Dear colleague,

Dispersion makes the Fourier thickness peak of your film narrowest at a finite bandwidth. Take a uniform, transparent film of thickness d and index n(σ) at normal incidence, where σ = 1/λ is the vacuum wavenumber and primes denote σ-derivatives. Keep the fringe of one round trip, cos φ, with φ = 4πnσd and constant reflection phases dropped. Let its envelope, including source, detector and window, be a Gaussian w of unit area, centre σ₀ and standard deviation s ≪ σ₀. With u = σ − σ₀, the phase to second order is

φ = φ₀ + 2πx₀u + Cu²/2, x₀ = 2Nd, C = 4πdN′,

where the group index N = n + σn′ > 0 and its slope N′ ≠ 0 are taken at σ₀.

Assume the peak is clear of its mirror image, the background and the harmonics, and transform the exp(iφ) part over all u:

F(x) = ∫ w exp(iφ − 2πiux) du
= exp(iφ₀) (1 − iCs²)^(−1/2) exp[−2π²s²(x − x₀)²/(1 − iCs²)].

Thus |F| is a Gaussian centred at the optical path x₀, with standard deviation W and height H:

W = √(1 + q²)/(2πs), H = (1 + q²)^(−1/4), q = |C|s².

Since C is an area and s an inverse length, q is their single independent dimensionless group. On your thickness axis the width is Δ = W/(2N).

Expanding in q or 1/q gives the two regimes:

q ≪ 1: W ≈ (1 + q²/2)/(2πs), H ≈ 1 − q²/4.
q ≫ 1: W ≈ 2d|N′|s [1 + 1/(2q²)], H ≈ [1 − 1/(4q²)]/√q.

The first width is set by the bandwidth, the second by the spread of group path across the band. The asymptotes cross at q = 1, where W² = |C|(q + 1/q)/(4π²) is least:

sₘ = 1/√|C|, Wₘ = √(|C|/2)/π.

Near this minimum, W/Wₘ = √cosh[2 ln(s/sₘ)] ≈ 1 + ln²(s/sₘ).

Thickness and dispersion enter W through their product d|N′|. At fixed s, q = d/d₁ with the crossover thickness d₁ = 1/(4π|N′|s²). For d ≪ d₁, Δ tends to 1/(4πNs), independent of thickness; for d ≫ d₁, Δ/d tends to |N′|s/N. If you choose sₘ for each film, you obtain

Δₘ = √[d|N′|/(2π)]/N,

which grows as √d.

For your photoresist, d = 20 µm at λ₀ = 1/σ₀ = 450 nm, take a transparent model with n = A + Bσ² and assumed values A = 1.6 and B = 0.01 µm². The model has N = A + 3Bσ₀² = 1.75, N′ = 6Bσ₀ = 0.133 µm, x₀ = 69.9 µm and C = 33.5 µm². Its optimum corresponds to a wavelength spread λ₀²sₘ = 35.0 nm and gives Wₘ = 1.30 µm. Narrow, optimal and wide bands compare as follows:

s = 0.05 µm⁻¹: q = 0.0838, Δ = 914 nm, H = 0.998, d₁ = 239 µm.
s = 0.173 µm⁻¹: q = 1, Δ = 373 nm, H = 0.841, d₁ = d.
s = 0.4 µm⁻¹: q = 5.36, Δ = 621 nm, H = 0.428, d₁ = 3.73 µm.

In all three, s < σ₀/5 and W < x₀/20.

How much does the peak widen if you miss the optimal bandwidth? The plot shows Δ against s for your film, at fixed d = 20 µm and λ₀ = 450 nm, with the limits 1/(4πNs) for q ≪ 1 and d|N′|s/N for q ≫ 1. The limits cross at sₘ = 0.173 µm⁻¹, where Δ has a shallow minimum of 373 nm; halving or doubling that bandwidth widens the peak by a factor of 1.46.

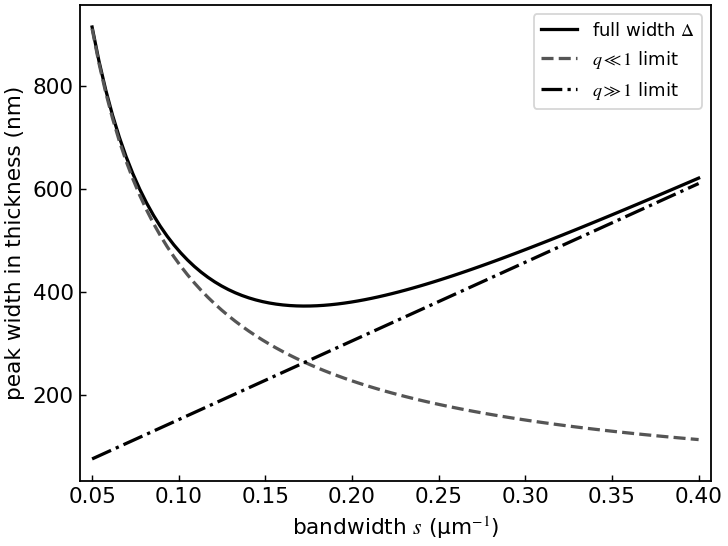

The model's phase has one further term, Du³/6, with D = 24πdB = C/σ₀. By Parseval's theorem, the mean of x under |F|² equals the mean of φ′/(2π) under w², and the variance of x equals that of φ′/(2π) plus 1/(8π²s²). Under w², u and u² are uncorrelated, with variances s²/2 and s⁴/2. The centroid therefore moves by Ds²/(8π), and W, generalised to √2 times the standard deviation under |F|², becomes

√(1 + q² + D²s⁶/4)/(2πs).

In the wide band, the cubic term adds 0.39% to the width and moves the centroid by 27 nm in thickness. At sₘ it adds 0.038% and moves the centroid by λ₀/(16πN) = 5.1 nm, independent of d.